\section*{Question: How are the Jacobi sets of H$^-$ related when the proton mass is finite?}

I am setting up electron scattering on hydrogen as a three-body problem, and I want to keep the proton mass finite. Each of the three ways of choosing a pair and a spectator gives its own set of Jacobi vectors. After mass scaling, passing from one set to another is supposed to be a rotation by an angle fixed by the masses. What is being rotated? Is there a model small enough to solve by hand in which the angle comes out of the equations of motion? And how large are the angles for H$^-$?

\section*{Answer}

What is rotated is a pair of axes in the plane of the two internal coordinates, in the same way for each Cartesian direction. Three masses on a line show this when they are joined by two springs tuned so that either pair alone has the same frequency: the chain has two normal modes, and the ratio of their frequencies gives the angle. I solve that model first, then derive the general statement and compare the two.

\subsection*{Conventions}

Take three nonrelativistic point particles with positive masses $m_1,m_2,m_3$, total mass $M$, positions $\mathbf r_n$ and centre of mass $\mathbf R$. Let $(i,j,k)$ be a cyclic permutation of $(1,2,3)$. In set $i$, particle $i$ is the spectator and $(j,k)$ is the pair. The reduced masses of the pair and of the spectator relative to the pair are
\begin{equation}
\mu_i=\frac{m_jm_k}{m_j+m_k},\qquad \nu_i=\frac{m_i(M-m_i)}{M}.
\end{equation}
With an arbitrary reference mass $m_0$, the mass-scaled Jacobi vectors are
\begin{equation}\label{jacobi}
\mathbf x_i=\sqrt{\frac{\mu_i}{m_0}}\,(\mathbf r_j-\mathbf r_k),\qquad
\mathbf y_i=\sqrt{\frac{\nu_i}{m_0}}\left(\mathbf r_i-\frac{m_j\mathbf r_j+m_k\mathbf r_k}{m_j+m_k}\right).
\end{equation}
For H$^-$, particles 1 and 2 are the electrons and particle 3 is the proton.

\subsection*{The model: two springs, two modes}

A rotation needs at least two coordinates. Three particles on a line, at $z_1,z_2,z_3$, have two internal coordinates, and two springs are the fewest that bind all three. Attach particles 1 and 2 to particle 3 by springs of zero rest length, and let the particles pass through one another. With $u=z_2-z_3$ and $v=z_3-z_1$, take
\begin{equation}\label{springs}
V=\tfrac12\mu_1\omega_0^2u^2+\tfrac12\mu_2\omega_0^2v^2 .
\end{equation}
The spring constants are chosen so that either pair, with the other spring removed, oscillates at $\omega_0$. Newton's equations are
\begin{equation}\label{newton}
m_1\ddot z_1=\mu_2\omega_0^2v,\qquad
m_2\ddot z_2=-\mu_1\omega_0^2u,\qquad
m_3\ddot z_3=\omega_0^2(\mu_1u-\mu_2v).
\end{equation}
Divide by the masses and subtract. This gives $\ddot u=-\omega_0^2(u-\mu_2v/m_3)$ and $\ddot v=-\omega_0^2(v-\mu_1u/m_3)$, so the two pairs are coupled through the recoil of the particle they share. In the scaled separations $x_1=\sqrt{\mu_1/m_0}\,u$ and $x_2=\sqrt{\mu_2/m_0}\,v$ the coupling is symmetric:
\begin{equation}\label{motion}
\ddot x_1=-\omega_0^2(x_1-c\,x_2),\qquad \ddot x_2=-\omega_0^2(x_2-c\,x_1).
\end{equation}
The masses now enter through a single number,
\begin{equation}\label{cdef}
c=\frac{\sqrt{\mu_1\mu_2}}{m_3}=\sqrt{\frac{m_1m_2}{(M-m_1)(M-m_2)}} .
\end{equation}
Because $(M-m_1)(M-m_2)=m_1m_2+m_3M$, we have $0<c<1$ and
\begin{equation}\label{sdef}
s\equiv\sqrt{1-c^2}=\sqrt{\frac{m_3M}{(M-m_1)(M-m_2)}} .
\end{equation}
The difference and the sum of the two equations \eqref{motion} decouple. The combination $x_1-x_2$ oscillates at $\omega_+$ and $x_1+x_2$ at $\omega_-$, with
\begin{equation}\label{modes}
\omega_\pm=\omega_0\sqrt{1\pm c}.
\end{equation}

\subsection*{Where the rotation appears}

Define the hyperradius $\rho$ by the second moment of the masses about their centre of mass $Z$:
\begin{equation}\label{moment}
m_0\rho^2=\sum_n m_n(z_n-Z)^2=\frac1M\sum_{n<l}m_nm_l(z_n-z_l)^2 .
\end{equation}
This definition singles out no pair. Since $z_1-z_2=-(u+v)$, the last expression equals
\begin{equation}
\frac1M\left[m_2(m_1+m_3)u^2+2m_1m_2\,uv+m_1(m_2+m_3)v^2\right],
\end{equation}
and in the scaled separations
\begin{equation}\label{oblique}
\rho^2=\frac{x_1^2+2c\,x_1x_2+x_2^2}{s^2}.
\end{equation}
The internal kinetic energy is $m_0/2$ times the same quadratic form in the velocities, because it is half of \eqref{moment} with $z_n$ replaced by $\dot z_n$. The cross term says that $x_1$ and $x_2$ are oblique coordinates of the internal plane. It can be removed by completing the square in two ways, keeping either $x_1$ or $x_2$:
\begin{equation}\label{squares}
\rho^2=x_1^2+y_1^2=x_2^2+y_2^2,\qquad
y_1=-\frac{x_2+c\,x_1}{s},\qquad y_2=\frac{x_1+c\,x_2}{s}.
\end{equation}
To identify $y_1$ and $y_2$, use $\mu_2/s^2=\nu_1$ and $\mu_1/s^2=\nu_2$:
\begin{equation}
y_1=-\sqrt{\frac{\nu_1}{m_0}}\left(v+\frac{m_2\,u}{m_2+m_3}\right),\qquad
y_2=\sqrt{\frac{\nu_2}{m_0}}\left(u+\frac{m_1\,v}{m_1+m_3}\right).
\end{equation}
Inserting $u$ and $v$ shows that these are the spectator coordinates of \eqref{jacobi}, signs included. The two Jacobi sets are thus the two ways of completing the square. Solving \eqref{squares} for the second set gives
\begin{equation}\label{modelrot}
\begin{pmatrix}x_2\\ y_2\end{pmatrix}
=\begin{pmatrix}-c&-s\\ s&-c\end{pmatrix}
\begin{pmatrix}x_1\\ y_1\end{pmatrix}.
\end{equation}
The matrix is orthogonal with determinant $c^2+s^2=1$. It is a rotation by an angle $\phi_{12}$ with $\cos\phi_{12}=-c$ and $\sin\phi_{12}=s$, so that $\pi/2<\phi_{12}<\pi$. The half-angle formulas turn \eqref{modes} into $\omega_+=\sqrt2\,\omega_0\sin(\phi_{12}/2)$ and $\omega_-=\sqrt2\,\omega_0\cos(\phi_{12}/2)$. Hence
\begin{equation}\label{readoff}
\phi_{12}=2\arctan\frac{\omega_+}{\omega_-}.
\end{equation}
With the springs tuned as in \eqref{springs}, the angle can thus be read from the spectrum. By cyclic relabelling, the chain whose two tuned springs share particle $k$ gives the angle $\phi_{ij}$ between the other two labels.

\subsection*{The general statement}

Now allow three dimensions and any potential that depends on the relative positions. Each vector in \eqref{jacobi}, and $\mathbf R$ too, is a combination $\sum_n a_n\mathbf r_n$. In the order $(i,j,k)$ the coefficients are
\begin{equation}
\begin{aligned}
\mathbf x_i:&\quad \sqrt{\mu_i/m_0}\;(0,\,1,\,-1),\\
\mathbf y_i:&\quad \sqrt{\nu_i/m_0}\;\left(1,\,-\frac{m_j}{M-m_i},\,-\frac{m_k}{M-m_i}\right),\\
\mathbf R:&\quad (m_i,\,m_j,\,m_k)/M .
\end{aligned}
\end{equation}
By the chain rule, two such combinations with coefficients $a_n$ and $b_n$ contribute to $\sum_n\nabla_n^2/m_n$ a product of gradients with weight $\sum_n a_nb_n/m_n$. This weight vanishes for any two different rows. For a row with itself it is $1/m_0$, $1/m_0$ and $1/M$ respectively. The kinetic energy is therefore $-\hbar^2\nabla_{\mathbf R}^2/(2M)+T$, with the internal part
\begin{equation}\label{laplace}
T=-\frac{\hbar^2}{2m_0}\left(\nabla_{\mathbf x_i}^2+\nabla_{\mathbf y_i}^2\right).
\end{equation}
In every set this is a six-dimensional Laplacian with the same prefactor.

The steps from \eqref{moment} to \eqref{modelrot} made no use of the springs, and they hold for each Cartesian component separately. For cyclic $(i,j,k)$ they give
\begin{equation}\label{rotation}
\begin{pmatrix}\mathbf x_j\\ \mathbf y_j\end{pmatrix}
=\begin{pmatrix}\cos\phi_{ij}&-\sin\phi_{ij}\\ \sin\phi_{ij}&\cos\phi_{ij}\end{pmatrix}
\begin{pmatrix}\mathbf x_i\\ \mathbf y_i\end{pmatrix},
\end{equation}
where $\pi/2<\phi_{ij}<\pi$ and
\begin{equation}\label{angle}
\cos\phi_{ij}=-\sqrt{\frac{m_im_j}{(M-m_i)(M-m_j)}},\qquad
\tan^2\phi_{ij}=\frac{m_kM}{m_im_j}.
\end{equation}
This is the kinematic rotation. It leaves invariant both the volume element $d^3x_i\,d^3y_i$ and the hyperradius,
\begin{equation}\label{rho}
\rho^2=\mathbf x_i^2+\mathbf y_i^2=\frac1{m_0}\sum_n m_n|\mathbf r_n-\mathbf R|^2 .
\end{equation}
The reference mass sets the scale of $\rho$ and drops out of the angle. The sign of the cosine belongs to the convention \eqref{jacobi}. Reversing both vectors of one set changes that sign, and reversing one vector turns the map into a reflection. The map stays orthogonal in either case, and its diagonal entries keep the modulus $|\cos\phi_{ij}|$.

Going through the sets in the order $1\to2\to3\to1$ restores the original vectors, so the three angles add to a multiple of $2\pi$. Their sum lies between $3\pi/2$ and $3\pi$, which leaves
\begin{equation}\label{sum}
\phi_{12}+\phi_{23}+\phi_{31}=2\pi .
\end{equation}
For three equal masses $|\cos\phi_{ij}|=1/2$, and each angle is $2\pi/3$.

To compare with the model, write \eqref{springs} as $V=\tfrac12m_0\omega_0^2(x_1^2+x_2^2)$ and eliminate $x_2$ with \eqref{rotation}. Abbreviating $\phi=\phi_{12}$,
\begin{equation}
V=\tfrac12m_0\omega_0^2\begin{pmatrix}x_1&y_1\end{pmatrix}
\begin{pmatrix}1+\cos^2\phi&-\sin\phi\cos\phi\\ -\sin\phi\cos\phi&\sin^2\phi\end{pmatrix}
\begin{pmatrix}x_1\\ y_1\end{pmatrix}.
\end{equation}
The kinetic energy \eqref{laplace} is isotropic, so the eigenvalues of this matrix are $\omega_\pm^2/\omega_0^2$. Its trace is $2$ and its determinant is $\sin^2\phi$. The eigenvalues are then $1\pm|\cos\phi|$, which reproduces \eqref{modes} as found from Newton's equations.

\subsection*{Numbers for H$^-$}

With $m_1=m_2=m_e$ and $m_3=m_p$, where $m_p/m_e=1836.15$, equation \eqref{angle} gives
\begin{equation}
\begin{aligned}
|\cos\phi_{12}|&=\frac{m_e}{m_e+m_p}=0.0005443,\\
|\cos\phi_{23}|=|\cos\phi_{31}|&=\sqrt{\frac{m_p}{2(m_e+m_p)}}=0.706914.
\end{aligned}
\end{equation}
In the following table the frequencies come from diagonalising the three equations \eqref{newton} numerically, with the zero mode of translation discarded. The last two columns compare the angle from the spectrum with the angle from the masses.

\begin{center}
\begin{tabular}{llcccc}
Masses & Shared particle & $\omega_+/\omega_0$ & $\omega_-/\omega_0$ & From \eqref{readoff} & From \eqref{angle}\\
\hline
H$^-$ & proton & 1.000272 & 0.999728 & $90.0312^\circ$ & $90.0312^\circ$\\
H$^-$ & electron & 1.306489 & 0.541374 & $134.9844^\circ$ & $134.9844^\circ$\\
equal & any & 1.224745 & 0.707107 & $120.0000^\circ$ & $120.0000^\circ$
\end{tabular}
\end{center}

The first row gives $\phi_{12}$ and the second gives $\phi_{23}=\phi_{31}$, and the three angles satisfy \eqref{sum}. As $m_p\to\infty$, $\phi_{12}\to\pi/2$ and $\phi_{23}\to3\pi/4$. The map \eqref{modelrot} then reduces to $x_2=-y_1$, $y_2=x_1$, and the two modes of the proton-centred chain become degenerate.

How close is H$^-$ to this limit? The plot shows the angles \eqref{angle} against $m_3/m_e$, with $m_1=m_2=m_e$ held fixed. The curves cross at $2\pi/3$ for equal masses and then level off, so that at the proton mass $\phi_{12}$ lies only $0.0312^\circ$ above $\pi/2$, and $\phi_{23}=\phi_{31}$ lies half as far below $3\pi/4$.

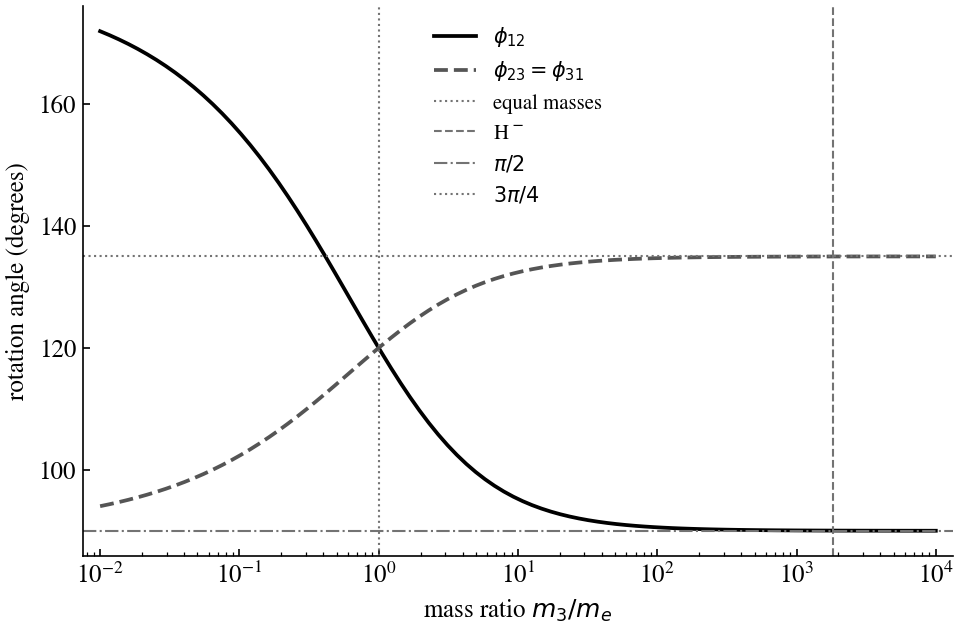

At the finite proton mass, $\phi_{12}$ exceeds a right angle by $\delta=0.0312^\circ$, and the degeneracy is lifted by
\begin{equation}
\Delta=\omega_+-\omega_-=2\omega_0\sin\frac{\delta}{2}.
\end{equation}
For an assumed spring quantum $\hbar\omega_0=10$ eV, the model has $\hbar\Delta=5.443$ meV. If it starts at rest with $x_1=A$ and $x_2=0$, the solution of \eqref{motion} is
\begin{equation}
x_1=A\cos(\bar\omega t)\cos\frac{\Delta\, t}{2},\qquad
x_2=A\sin(\bar\omega t)\sin\frac{\Delta\, t}{2},
\end{equation}
with $\bar\omega=(\omega_++\omega_-)/2$. The oscillation has passed from one electron--proton pair to the other at $t=\pi/\Delta$, that is, after 918.6 periods $2\pi/\omega_0$. The splitting and the transfer time belong to the spring model. The angles contain no property of the potential, so they hold for H$^-$ with its Coulomb forces as well.

To see the invariance of $\rho$ in numbers, take $m_0=m_e$ and the configuration $z_1=2$, $z_2=-1$, $z_3=0$, with lengths in Bohr radii. Definition \eqref{jacobi} gives three different coordinate pairs on one circle:

\begin{center}
\begin{tabular}{lccc}
Spectator & $x_i$ & $y_i$ & $x_i^2+y_i^2$\\
\hline
electron 1 & $-0.999728$ & $2.000000$ & $4.999456$\\
electron 2 & $-1.999456$ & $-1.000816$ & $4.999456$\\
proton & $2.121320$ & $-0.706722$ & $4.999456$
\end{tabular}
\end{center}

\subsection*{Two consequences for electron--hydrogen scattering}

The first concerns the electron positions relative to the proton, $\mathbf d_1=\mathbf r_1-\mathbf r_3$ and $\mathbf d_2=\mathbf r_2-\mathbf r_3$. With $\mu=\mu_1=\mu_2$ we have $\mathbf x_1=\sqrt{\mu/m_0}\,\mathbf d_2$ and $\mathbf x_2=-\sqrt{\mu/m_0}\,\mathbf d_1$, so these are the oblique coordinates of \eqref{oblique}. Changing variables from $(\mathbf x_1,\mathbf y_1)$ to $(\mathbf x_1,\mathbf x_2)$ replaces $\nabla_{\mathbf x_1}$ by $\nabla_{\mathbf x_1}-c\nabla_{\mathbf x_2}$ and $\nabla_{\mathbf y_1}$ by $-s\nabla_{\mathbf x_2}$. Then \eqref{laplace} becomes
\begin{equation}
T=-\frac{\hbar^2}{2\mu}\left(\nabla_{\mathbf d_1}^2+\nabla_{\mathbf d_2}^2+2c\,\nabla_{\mathbf d_1}\!\cdot\nabla_{\mathbf d_2}\right).
\end{equation}
Since $c/\mu=1/m_p$, the last term is $-(\hbar^2/m_p)\nabla_{\mathbf d_1}\cdot\nabla_{\mathbf d_2}$, the mass-polarisation term. Its coefficient is proportional to $c=\sin\delta$: it expresses the departure of $\phi_{12}$ from a right angle.

The second concerns exchange. By \eqref{jacobi}, swapping the electrons sends $\mathbf x_1$ to $-\mathbf x_2$ and $\mathbf y_1$ to $\mathbf y_2$. Let $\psi$ be a bound state of the atom and $\boldsymbol\kappa$ the wave vector conjugate to $\mathbf y_1$. Using \eqref{modelrot} for each component, the swap acts on the incoming channel function as
\begin{equation}
\psi(\mathbf x_1)\,e^{i\boldsymbol\kappa\cdot\mathbf y_1}\;\longmapsto\;
\psi(c\,\mathbf x_1+s\,\mathbf y_1)\,e^{i\boldsymbol\kappa\cdot(s\,\mathbf x_1-c\,\mathbf y_1)} .
\end{equation}
By the Pauli principle, the spin singlet takes the sum of these two functions and the triplet their difference. The map of the arguments has determinant $-1$ and squares to the identity, so exchange is a reflection of the internal plane at fixed $\rho$. For $m_p\to\infty$ it is the plain interchange of $\mathbf x_1$ and $\mathbf y_1$; at finite proton mass each interchanged vector carries an admixture of the other, of magnitude $c=m_e/(m_e+m_p)$.